# Broadening error of a Kubo–Greenwood dc conductivity

A Kubo–Greenwood calculation in a finite cell replaces the delta function of each transition by a peak of finite width. For a Drude-like response and Lorentzian peaks, the resulting error of the dc conductivity has a closed form. Let $\sigma_0$ be the true dc conductivity, $\tau$ the decay time of the current and $\eta$ the half-width of the Lorentzian in energy. The result derived below is

$$
\sigma_\eta=\frac{\sigma_0}{1+\eta\tau/\hbar},\qquad \frac{1}{\sigma_\eta}=\frac{1}{\sigma_0}+\frac{\tau}{\hbar\sigma_0}\,\eta .
$$

It holds when the occupation difference is divided by the transition energy. Division by the photon energy gives a different law, which is derived as well.

## 1. Premises and conventions

**Conductivity formula.** The electrons are independent, with one-electron states $n$ (spin included), energies $\varepsilon_n$ and Fermi occupations $f_n=f(\varepsilon_n)$ in a volume $\Omega$. The matrix elements of the velocity along the line are $v_{nm}$. With $\Delta_{nm}=\varepsilon_m-\varepsilon_n$ and $E=\hbar\omega$, the real part of the longitudinal conductivity is

$$
S(E)=\frac{\pi e^2\hbar}{\Omega}\sum_{n,m}|v_{nm}|^2\,q_{nm}\,\delta(E-\Delta_{nm}),\qquad q_{nm}=\frac{f_n-f_m}{\varepsilon_m-\varepsilon_n}. \tag{1}
$$

For $\varepsilon_m=\varepsilon_n$ the quotient $q_{nm}$ denotes its limit $-f'(\varepsilon_n)$. Since $f$ decreases with energy, $q_{nm}\ge 0$. Exchange of $n$ and $m$ leaves $|v_{nm}|^2$ and $q_{nm}$ unchanged and reverses the sign of $\Delta_{nm}$, so $S$ is even in $E$.

**Drude response.** In the limit of infinite volume, $S$ becomes the real part of $\sigma_0/(1-i\omega\tau)$ at all frequencies. With $\Gamma=\hbar/\tau$,

$$
S(E)=\frac{\sigma_0}{1+\omega^2\tau^2}=\sigma_0\,\frac{\Gamma^2}{E^2+\Gamma^2}. \tag{2}
$$

Thus $\Gamma$ is the half-width at half maximum of the conductivity peak, and $\sigma_0=S(0)$.

**Broadening.** Each delta function in (1) is replaced by

$$
L_\eta(x)=\frac{1}{\pi}\,\frac{\eta}{x^2+\eta^2},\qquad \eta>0. \tag{3}
$$

This function has unit area and falls to half its maximum at $x=\pm\eta$. A peak specified by its full width $w$ at half maximum therefore has $\eta=w/2$. The quotient $q_{nm}$ keeps the transition energy $\varepsilon_m-\varepsilon_n$ in its denominator.

**Order of limits.** The volume goes to infinity at fixed $\eta$. In this limit, a sum over transitions weighted by a bounded continuous function of $\Delta_{nm}$ tends to the integral of that function with the density $S$ of (2).

The order matters. In a finite cell with finitely many states, let $A_0$ be the total weight of the terms of (1) with $\Delta=0$, and let $A_j$ be the weights at the nonzero transition energies $\Delta_j$. The broadened sum at $E=0$ is

$$
\sigma_\eta^{(\Omega)}=\frac{A_0}{\pi\eta}+\frac{\eta}{\pi}\sum_j\frac{A_j}{\Delta_j^2+\eta^2}. \tag{4}
$$

As $\eta\to0$ in this fixed cell, the second term vanishes. The first diverges if $A_0>0$ and is zero if $A_0=0$. Neither outcome is the finite positive $\sigma_0$. The dependence on $\eta$ is therefore derived for the infinite system and then used to extrapolate.

## 2. Broadening as a convolution

The replacement of one delta function can be written as

$$
L_\eta(E-\Delta_{nm})=\int_{-\infty}^{\infty}\delta(E'-\Delta_{nm})\,L_\eta(E-E')\,dE'. \tag{5}
$$

The weights $|v_{nm}|^2q_{nm}$ do not depend on $E$ and are untouched by the replacement. Multiplication of (5) by these weights, summation over the transitions and the limit of infinite volume give

$$
S_\eta(E)=\int_{-\infty}^{\infty}S(E')\,L_\eta(E-E')\,dE'. \tag{6}
$$

The last step is covered by the premise on limits, because $L_\eta$ is bounded and continuous. The computed dc conductivity is $\sigma_\eta=S_\eta(0)$.

## 3. The dc integral

Insertion of (2) and (3) into (6) at $E=0$ gives

$$
\sigma_\eta=\frac{\sigma_0\Gamma^2\eta}{\pi}\,J,\qquad
J=\int_{-\infty}^{\infty}\frac{dE'}{(E'^2+\Gamma^2)(E'^2+\eta^2)}. \tag{7}
$$

For $\eta\ne\Gamma$ the integrand separates into partial fractions:

$$
\frac{1}{(E'^2+\Gamma^2)(E'^2+\eta^2)}=\frac{1}{\Gamma^2-\eta^2}\left[\frac{1}{E'^2+\eta^2}-\frac{1}{E'^2+\Gamma^2}\right]. \tag{8}
$$

With $\int_{-\infty}^{\infty}dE'/(E'^2+a^2)=\pi/a$ for $a>0$,

$$
J=\frac{\pi}{\Gamma^2-\eta^2}\left(\frac1\eta-\frac1\Gamma\right)
=\frac{\pi}{(\Gamma-\eta)(\Gamma+\eta)}\,\frac{\Gamma-\eta}{\eta\Gamma}
=\frac{\pi}{\eta\Gamma(\Gamma+\eta)}. \tag{9}
$$

Both sides of (9) are continuous in $\eta>0$, so the result also holds at $\eta=\Gamma$. Substitution in (7) yields

$$
\boxed{\;\sigma_\eta=\sigma_0\,\frac{\Gamma}{\Gamma+\eta}=\frac{\sigma_0}{1+\eta\tau/\hbar}\;} \tag{10}
$$

The computed value lies below $\sigma_0$ for every $\eta>0$ and tends to $\sigma_0$ as $\eta\to0$. The reduction arises because the Lorentzian averages the Drude peak around its maximum.

## 4. The whole spectrum and the meaning of the slope

A time representation gives the broadened response at all frequencies. For $a>0$,

$$
\int_{-\infty}^{\infty}e^{iEt/\hbar}e^{-a|t|/\hbar}\,dt
=2\int_0^\infty \cos\!\left(\frac{Et}{\hbar}\right)e^{-at/\hbar}\,dt
=\frac{2\hbar a}{E^2+a^2}. \tag{11}
$$

With $a=\Gamma$, the Drude response (2) becomes

$$
S(E)=\frac{\sigma_0\Gamma}{2\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}e^{-\Gamma|t|/\hbar}\,dt. \tag{12}
$$

With $a=\eta$, the right side of (11) is $2\pi\hbar L_\eta(E)$. The inverse Fourier transform is then

$$
\int_{-\infty}^{\infty}L_\eta(y)\,e^{-iyt/\hbar}\,dy=e^{-\eta|t|/\hbar}. \tag{13}
$$

Now write (6) with $y=E-E'$ and insert (12) for $S(E-y)$. The double integral converges absolutely, so the integration over $y$ may be done first. Equation (13) then supplies a factor $e^{-\eta|t|/\hbar}$, and (11) with $a=\Gamma+\eta$ gives

$$
S_\eta(E)=\frac{\sigma_0\Gamma}{2\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}e^{-(\Gamma+\eta)|t|/\hbar}\,dt
=\sigma_0\Gamma\,\frac{\Gamma+\eta}{E^2+(\Gamma+\eta)^2}. \tag{14}
$$

At $E=0$ this reproduces (10). The broadened response is again a Drude peak, with a decay time $\tau_\eta$ given by

$$
\frac{1}{\tau_\eta}=\frac1\tau+\frac{\eta}{\hbar}. \tag{15}
$$

The numerical width thus acts as an additional relaxation rate $\eta/\hbar$. The area of the peak follows from (14):

$$
W=\int_{-\infty}^{\infty}S_\eta(E)\,dE=\pi\sigma_0\Gamma. \tag{16}
$$

It does not depend on $\eta$. Broadening therefore conserves the spectral weight and lowers the peak by widening it.

The inverse of (10) is

$$
\frac1{\sigma_\eta}=\frac1{\sigma_0}+\frac{\eta}{\sigma_0\Gamma}
=\frac1{\sigma_0}+\frac{\pi}{W}\,\eta. \tag{17}
$$

The computed resistivity is linear in $\eta$. Its intercept is the true resistivity, and its slope is fixed by the spectral weight. Two Drude conductors with equal $W$ and different lifetimes give parallel lines.

## 5. The other energy denominator

In (1) the delta function enforces $\Delta_{nm}=E$. Before broadening, the denominator $\varepsilon_m-\varepsilon_n$ may therefore be replaced by $E$ when $E\ne0$. After broadening the two forms differ. With the photon energy in the denominator, and with $f_n-f_m=q_{nm}\Delta_{nm}$, the computed spectrum is

$$
\tilde S_\eta(E)=\frac{N(E)}{E},\qquad N(E)=\int_{-\infty}^{\infty}E'S(E')\,L_\eta(E-E')\,dE'. \tag{18}
$$

At $E=0$ the integrand of $N$ is odd, so $N(0)=0$. The dc limit is consequently the derivative $N'(0)$. Since

$$
\frac{dL_\eta(x)}{dx}=-\frac{2\eta}{\pi}\,\frac{x}{(x^2+\eta^2)^2}, \tag{19}
$$

evaluation at $x=-E'$ gives

$$
\tilde\sigma_\eta=N'(0)=\frac{\sigma_0\Gamma^2}{\pi}\;2\eta\int_{-\infty}^{\infty}\frac{E'^2\,dE'}{(E'^2+\Gamma^2)(E'^2+\eta^2)^2}. \tag{20}
$$

The integral follows from a simpler one. With $E'^2=(E'^2+\Gamma^2)-\Gamma^2$ and (9),

$$
K(\eta)=\int_{-\infty}^{\infty}\frac{E'^2\,dE'}{(E'^2+\Gamma^2)(E'^2+\eta^2)}
=\frac{\pi}{\eta}-\Gamma^2\,\frac{\pi}{\eta\Gamma(\Gamma+\eta)}
=\frac{\pi}{\Gamma+\eta}. \tag{21}
$$

On any closed interval of positive $\eta$, the derivative of this integrand with respect to $\eta$ is bounded by an integrable function of $E'$. Differentiation under the integral is thus allowed, and it gives

$$
-K'(\eta)=2\eta\int_{-\infty}^{\infty}\frac{E'^2\,dE'}{(E'^2+\Gamma^2)(E'^2+\eta^2)^2}=\frac{\pi}{(\Gamma+\eta)^2}. \tag{22}
$$

Hence

$$
\tilde\sigma_\eta=\sigma_0\,\frac{\Gamma^2}{(\Gamma+\eta)^2}=\frac{\sigma_0}{(1+\eta\tau/\hbar)^2}. \tag{23}
$$

In this convention $1/\sqrt{\tilde\sigma_\eta}$ is linear in $\eta$, whereas $1/\tilde\sigma_\eta$ contains a quadratic term. The initial slope of $1/\tilde\sigma_\eta$ is $2\tau/(\hbar\sigma_0)$, twice that of (17). The denominator used in a calculation must therefore be known before its results are extrapolated.

## 6. Extrapolation and choice of width

Return to the convention of (1). Let $\sigma_1$ and $\sigma_2$ be the values computed at two different widths $\eta_1<\eta_2$. From (10),

$$
\frac{\eta_2}{\sigma_1}-\frac{\eta_1}{\sigma_2}
=\frac{1}{\sigma_0}\left[\eta_2+\frac{\eta_1\eta_2}{\Gamma}-\eta_1-\frac{\eta_1\eta_2}{\Gamma}\right]
=\frac{\eta_2-\eta_1}{\sigma_0}, \tag{24}
$$

and therefore

$$
\frac1{\sigma_0}=\frac{\eta_2/\sigma_1-\eta_1/\sigma_2}{\eta_2-\eta_1}. \tag{25}
$$

The difference of the two inverse conductivities is $(\eta_2-\eta_1)/(\sigma_0\Gamma)$. Division by (24) gives the lifetime:

$$
\tau=\hbar\,\frac{1/\sigma_2-1/\sigma_1}{\eta_2/\sigma_1-\eta_1/\sigma_2}. \tag{26}
$$

A straight line drawn through the conductivities themselves has a different intercept. With $a_i=\eta_i/\Gamma$,

$$
\begin{aligned}
\sigma_{\rm lin}&=\frac{\eta_2\sigma_1-\eta_1\sigma_2}{\eta_2-\eta_1}
=\sigma_0\,\frac{a_2(1+a_2)-a_1(1+a_1)}{(a_2-a_1)(1+a_1)(1+a_2)}\\
&=\sigma_0\,\frac{1+a_1+a_2}{(1+a_1)(1+a_2)}
=\sigma_0\left[1-\frac{a_1a_2}{(1+a_1)(1+a_2)}\right].
\end{aligned} \tag{27}
$$

This intercept lies below $\sigma_0$. Under the present premises, the inverse conductivity is the quantity to extrapolate linearly.

The relative error without extrapolation is

$$
\frac{\sigma_0-\sigma_\eta}{\sigma_0}=\frac{\eta}{\Gamma+\eta}. \tag{28}
$$

To keep it at or below a tolerance $\delta$, with $0<\delta<1$, the width must satisfy $\eta\le\delta(\Gamma+\eta)$, which rearranges to

$$
\eta\le\frac{\delta}{1-\delta}\,\frac{\hbar}{\tau}. \tag{29}
$$

## 7. Numerical illustration

Consider a model metal line that stands for a ruthenium interconnect at 300 K. Its current decay time is assumed to be $\tau=8$ fs, and the Lorentzian half-width is $\eta=0.02$ eV. The results belong to this model. Temperature enters the ratio $\sigma_\eta/\sigma_0$ through $\tau$ alone.

The Drude half-width and the broadening parameter are

$$
\Gamma=\frac{\hbar}{\tau}=82.3\ \text{meV},\qquad \frac{\eta\tau}{\hbar}=0.243.
$$

Equation (10) then gives

$$
\frac{\sigma_\eta}{\sigma_0}=\frac{1}{1+0.243}=0.804.
$$

The computed conductivity is 19.6 % too low, and the computed resistivity is 24.3 % too high. By (15), the broadened spectrum has a decay time of 6.44 fs.

A second calculation at twice the width gives $\sigma_{2\eta}/\sigma_0=0.673$. Linear extrapolation of the two inverse conductivities by (25) recovers $\sigma_0$. Linear extrapolation of the conductivities by (27) instead yields $0.936\,\sigma_0$.

If the photon energy stood in the denominator, (23) would give $\tilde\sigma_\eta/\sigma_0=0.647$ at the original width. In the convention of (1), a relative error of at most 0.05 without extrapolation requires, by (29), a half-width of at most 4.33 meV.

The ratio of the computed to the true dc conductivity is plotted against the half-width $\eta$ for both energy denominators, with $\tau$ fixed at 8 fs. Both curves start from the true value at $\eta=0$, and the one with the photon energy in the denominator lies lower at every finite width. The straight line through the values of (10) at $\eta_1=20$ meV and $\eta_2=40$ meV misses the upward bend of the curve towards small widths and therefore meets the vertical axis below the true value.

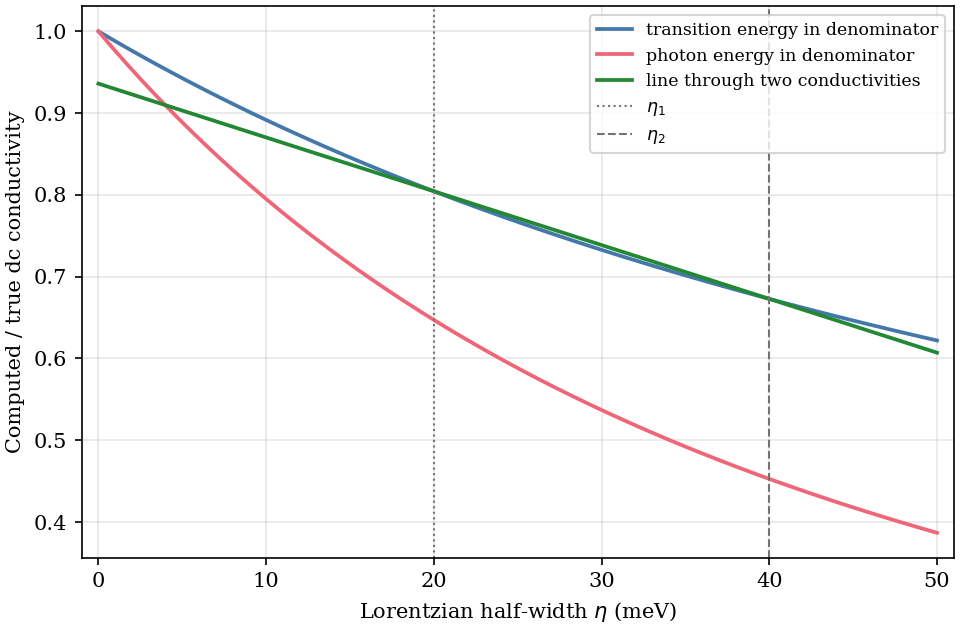

